# Purging a capped tee by diffusion: margin comments

**Premises.** An HCl delivery line has been isolated from its HCl supply and is being swept with dry nitrogen. A capped tee on the line holds moist nitrogen.

1. The tee is a straight cavity of constant cross-section and depth $L$. Its mouth is at $z=0$, its cap at $z=L$. All fields depend on $z$ and the time $t$ alone.
2. The gas is an ideal binary mixture of water vapour and nitrogen at uniform, constant temperature and pressure, with a constant diffusion coefficient $D$. The main stream drives no circulation inside the tee.
3. The walls and the cap neither pass, take up nor release gas.
4. At $t=0$ the water mole fraction is $x_0$ throughout. For $t>0$ the stream holds the mouth at its own water mole fraction $x_s<x_0$.

**Conventions.** Fluxes are molar and positive towards the cap. The scaled excess moisture and its mean over the tee are

$$u(z,t)=\frac{x(z,t)-x_s}{x_0-x_s},\qquad \bar u(t)=\frac1L\int_0^L u\,dz .$$

For a perfectly dry stream, $x_s=0$ and $\bar u=\bar x/x_0$.

**Result.** At late times

$$\bar u(t)\simeq\frac{8}{\pi^2}\exp\!\left(-\frac{\pi^2Dt}{4L^2}\right),$$

where $\simeq$ means that the ratio of the two sides tends to 1. No increase of the main-stream flow can purge the tee faster than this ideal-mouth solution, as long as the stream acts through the mouth plane alone.

The quoted lines below form the derivation. Each comment supplies the reason for its line.

## Comment 1. “The moisture obeys the diffusion equation.”

The flux of water is in general the sum of a part carried by the total molar flux $N$ and a diffusive part:

$$N_w=xN-cD\frac{\partial x}{\partial z}.$$

The first part has to be shown to vanish. The total concentration of an ideal gas is $c=p/(RT)$, which is constant here. The balance of all molecules, $\partial c/\partial t+\partial N/\partial z=0$, then gives $\partial N/\partial z=0$, so $N$ is the same at every depth. It is zero at the cap, hence zero everywhere: each water molecule that leaves is replaced by a nitrogen molecule.

The balance of water, $c\,\partial x/\partial t=-\partial N_w/\partial z$, becomes

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2},\qquad 0<z<L .$$

The closed end removed the flow term; smallness of $x$ was not needed for that step. The cross-sectional area cancels from the balance, so the bore of the tee does not appear.

## Comment 2. “The conditions are $u(0,t)=0$, $\partial u/\partial z(L,t)=0$ and $u(z,0)=1$.”

The first condition is premise 4 in scaled form. The second follows from $N_w=0$ at the cap. The third is the uniform filling.

The first and third conditions disagree at the corner $z=0$, $t=0$. The initial condition is therefore understood in the mean-square sense:

$$\int_0^L\big[u(z,t)-1\big]^2dz\to0\quad\text{as }t\to0 .$$

A jump at a single point does not affect this integral.

## Comment 3. “Separate the variables.”

Put $u=Z(z)\,\Theta(t)$ into the diffusion equation and divide by $DZ\Theta$:

$$\frac{\Theta'}{D\Theta}=\frac{Z''}{Z}=\lambda .$$

One side depends on $t$, the other on $z$, so $\lambda$ is a constant. Its sign follows from the boundary conditions. Multiply $Z''=\lambda Z$ by $Z$ and integrate by parts:

$$\lambda\int_0^LZ^2dz=\big[ZZ'\big]_0^L-\int_0^LZ'^2dz=-\int_0^LZ'^2dz .$$

The bracket vanishes because $Z(0)=0$ and $Z'(L)=0$. Thus $\lambda\le0$. If $\lambda=0$, then $Z$ is constant, and $Z(0)=0$ makes it zero. Hence $\lambda=-\kappa^2$ with $\kappa>0$.

The condition at the mouth leaves $Z=\sin\kappa z$. The condition at the cap requires $\cos\kappa L=0$, so

$$\kappa_m=\frac{m\pi}{2L},\qquad m=1,3,5,\dots,\qquad \Theta_m=e^{-\kappa_m^2Dt}.$$

The slowest mode fits a quarter of a wavelength into the tee. That is the origin of the 4 in the exponent.

## Comment 4. “Expand the initial filling in these modes.”

That the odd sines suffice can be seen by reflection. Extend the initial value 1 evenly about the cap, to the interval $0<z<2L$. The ordinary Fourier sine series on this doubled interval uses $\sin(m\pi z/2L)$ with $m=1,2,3,\dots$ and coefficients

$$b_m=\frac1L\int_0^{2L}\sin\frac{m\pi z}{2L}\,dz=\frac{2}{m\pi}\big(1-\cos m\pi\big).$$

For even $m$ this is zero; for odd $m$ it is $4/(m\pi)$. The series converges to the initial value in the mean-square sense, as Comment 2 requires. Therefore

$$u(z,t)=\sum_{m\ \mathrm{odd}}\frac{4}{m\pi}\sin\!\left(\frac{m\pi z}{2L}\right)\exp\!\left(-\frac{m^2\pi^2Dt}{4L^2}\right).$$

For $t\ge t_0>0$ the exponentials fall faster than any power of $m$ grows. The series may then be differentiated term by term, and it satisfies the diffusion equation.

## Comment 5. “Average over the depth.”

The mean of one sine over the tee is

$$\frac1L\int_0^L\sin\frac{m\pi z}{2L}\,dz=\frac{2}{m\pi}\Big(1-\cos\frac{m\pi}{2}\Big)=\frac{2}{m\pi},$$

since $m$ is odd. Multiplying by $4/(m\pi)$ gives

$$\bar u(t)=\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\exp\!\left(-\frac{m^2\pi^2Dt}{4L^2}\right).$$

Two checks fix the factors. At $t=0$ the sum $\sum_{m\ \mathrm{odd}}m^{-2}=\pi^2/8$ gives $\bar u=1$. For $t>0$ the loss of moisture must equal the outflow through the mouth:

$$\frac{d\bar u}{dt}=-\frac DL\left.\frac{\partial u}{\partial z}\right|_{z=0}.$$

Both sides equal $-(2D/L^2)\sum_{m\ \mathrm{odd}}\exp(-m^2\pi^2Dt/4L^2)$.

The prefactor $8/\pi^2$ is smaller than 1 because the remaining share of the initial moisture sits in the faster modes. It does not describe the start of the purge.

## Comment 6. “At late times one term is enough.”

“Late” can be given a bound. Write $q=\exp(-\pi^2Dt/4L^2)$ and take the first term out of the series:

$$\bar u=\frac{8}{\pi^2}\,q\,(1+r),\qquad r=\sum_{m=3,5,\dots}\frac{q^{m^2-1}}{m^2}.$$

For $m\ge3$ the exponent $m^2-1$ is at least 8. Since $0<q<1$ for $t>0$,

$$0<r<q^8\sum_{m=3,5,\dots}\frac1{m^2}=\left(\frac{\pi^2}{8}-1\right)\exp\!\left(-\frac{2\pi^2Dt}{L^2}\right).$$

So $r\to0$, which proves the stated result. The one-term formula lies below the full mean, and the relative gap $r$ is smaller than the bound. This gap is below one hundredth once $Dt/L^2$ exceeds 0.160.

## Comment 7. “Solve for the purge time.”

Let the target be $\bar u=f$ with $0<f<8/\pi^2$. The one-term formula gives

$$t_1=t_c\ln\frac{8}{\pi^2f},\qquad t_c=\frac{4L^2}{\pi^2D}.$$

Every term of the full series falls with time, so the full mean reaches $f$ at one definite time $t_f$. At $t_1$ the full mean still exceeds $f$, hence $t_f>t_1$. Taking the logarithm of $f=(8/\pi^2)q(1+r)$ at $t_f$ gives

$$t_f=t_1+t_c\ln\big[1+r(t_f)\big].$$

Now $r$ falls with time, $\ln(1+r)<r$, and $q(t_1)=\pi^2f/8$. Together these give

$$0<t_f-t_1<t_c\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2f}{8}\right)^{8}.$$

At fixed $f$, both $t_1$ and $t_f$ are proportional to $L^2/D$, because the series contains the time through $Dt/L^2$ alone. Halving the depth divides the purge time by four.

## Comment 8. “The mean is not the value at the cap.”

At $z=L$ the slowest sine equals 1, while its mean is $2/\pi$. At late times, therefore,

$$\frac{u(L,t)}{\bar u(t)}\to\frac{\pi}{2}.$$

If the target is set for the gas at the cap, the one-term time is longer by $t_c\ln(\pi/2)$.

## Comment 9. “Extra main-stream flow cannot beat the perfectly swept mouth.”

The flow rate is missing from the formula because premise 4 already grants a perfectly swept mouth. What has to be proved is that no other mouth condition does better.

Let $\tilde u$ be the excess for some real sweep, with the same initial filling and a closed cap. Its mouth gas is a mixture of stream gas and moister gas from the tee, so $\tilde u(0,t)\ge0$. The difference $w=\tilde u-u$ obeys the diffusion equation, starts from zero, has zero slope at the cap and satisfies $w(0,t)\ge0$.

Let $w_-=\max(-w,0)$ be the size of its negative part. Where $w_->0$ it obeys the diffusion equation too. Multiplying by $w_-$ and integrating by parts gives

$$\frac12\frac{d}{dt}\int_0^Lw_-^2\,dz=D\left[w_-\frac{\partial w_-}{\partial z}\right]_0^L-D\int_0^L\left(\frac{\partial w_-}{\partial z}\right)^2dz\le0 .$$

The bracket vanishes: at the cap the slope is zero, and at the mouth $w_-=0$. The integral of $w_-^2$ starts at zero and cannot grow, so $w_-=0$ and $\tilde u\ge u$ at every depth and time. The mean for any real sweep is at least $\bar u(t)$, and its purge time is at least $t_f$.

The same argument, applied to $w$ and to $-w$ for two solutions with identical mouth values, shows that they coincide. The series of Comment 4 is therefore the solution of the stated problem.

## Comment 10. “What more flow can still gain.”

Let the mouth be swept imperfectly, through a film with mass-transfer coefficient $k$ (a velocity), and suppose that $k$ rises with the main-stream flow. Equating the diffusive outflow to the film transfer gives

$$D\left.\frac{\partial u}{\partial z}\right|_{z=0}=k\,u(0,t).$$

The modes with zero slope at the cap are $\cos[\beta(1-z/L)]\,e^{-\beta^2Dt/L^2}$. Their slope at the mouth is $(\beta/L)\sin\beta$, so the mouth condition becomes

$$\beta\tan\beta=B,\qquad B=\frac{kL}{D}.$$

On $0<\beta<\pi/2$ the left side rises from 0 without limit. There is one root $\beta_1$ in this interval; it rises with $B$ and tends to $\pi/2$. More flow thus raises the late decay rate $\beta_1^2D/L^2$ towards the ceiling $\pi^2D/4L^2$.

The remaining gain can be bounded. From $\tan(\pi/2-\beta_1)=\beta_1/B$ and $\theta<\tan\theta$ for $0<\theta<\pi/2$ follows $\pi/2-\beta_1<\beta_1/B$, hence

$$\left(\frac{\pi}{2\beta_1}\right)^2<\left(1+\frac1B\right)^2 .$$

No increase of flow can multiply the late decay rate by more than the right-hand side.

For the purge time the prefactor is needed as well. By the Sturm–Liouville theorem these modes are orthogonal and complete. The mean of the initial value 1 carried by one mode is the squared integral of the mode divided by the integral of its square, with depth measured in units of $L$:

$$C=\frac{(\sin\beta/\beta)^2}{\tfrac12\left(1+\sin\beta\cos\beta/\beta\right)}=\frac{2B^2}{\beta^2(\beta^2+B^2+B)} .$$

The last form uses $\tan\beta=B/\beta$. For $B\to\infty$ and $\beta_1\to\pi/2$ it returns $8/\pi^2$. The one-mode purge time is

$$t_k=\frac{L^2}{\beta_1^2D}\ln\frac{C_1}{f}.$$

All $C$ are positive and add up to 1, and the second root lies above $\pi$. The modes left out therefore add less than $\exp(-\pi^2Dt/L^2)$ to the mean.

## Illustration: the capped tee

The tee is 150 mm deep and starts at a water mole fraction of 0.01. The nitrogen stream carries 0.1 ppm of water (parts per million by moles), and the target for the mean is 1.0 ppm. The model uses an assumed diffusion coefficient of 0.25 cm²/s and, for the imperfect mouth, an assumed film coefficient $k$ of 1 cm/s. The times below belong to this model.

The target as a scaled excess is

$$f=\frac{x_{\text{target}}-x_s}{x_0-x_s},$$

which equals 9.00 × 10⁻⁵. The time constant $t_c$ is 365 s, and the purge time $t_1$ for a perfectly swept mouth is 3321 s. By Comment 7 the full series adds less than 2.0 × 10⁻³⁰ s.

| Mouth | $B$ | $\beta_1$ | Purge time in s |
|---|---|---|---|
| film, $k$ | 60 | 1.545 | 3439 |
| film, $2k$ | 120 | 1.558 | 3380 |
| perfectly swept | $\to\infty$ | $\pi/2$ | 3321 |

In the two film rows the modes left out contribute less than a fraction 8.9 × 10⁻¹³ of the target excess. Doubling $k$ saves 59.0 s. Any further increase of $k$ can save at most another 58.6 s. Halving the depth of the tee under a perfectly swept mouth saves 2491 s.

The purge time falls steeply while the film coefficient is small, then flattens towards the floor $t_1$ set by diffusion inside the tee. The curve is the one-mode time $t_k$ against $k$, with the depth fixed at 150 mm, the diffusion coefficient at 0.25 cm²/s and the target at $f=$ 9.00 × 10⁻⁵; the horizontal line is $t_1$ for the perfectly swept mouth.

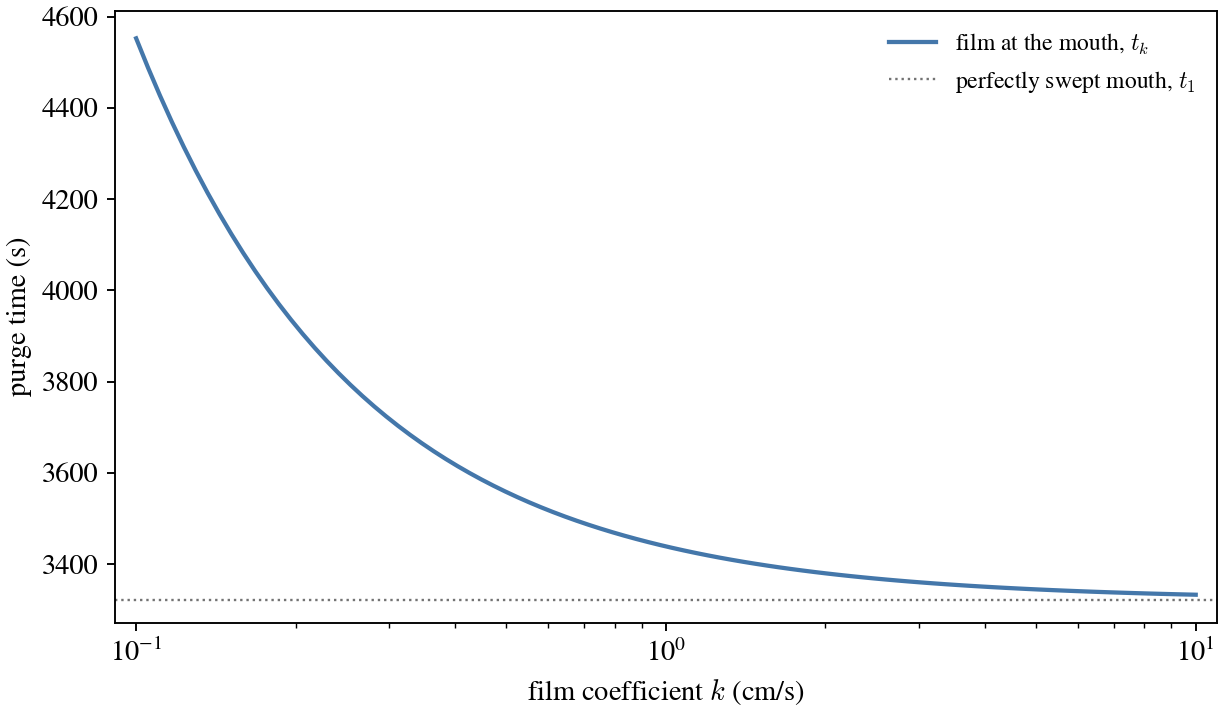

When the mean reaches its target under the perfectly swept mouth, the gas at the cap still holds 1.51 ppm. Bringing the cap itself to the target takes a further 165 s.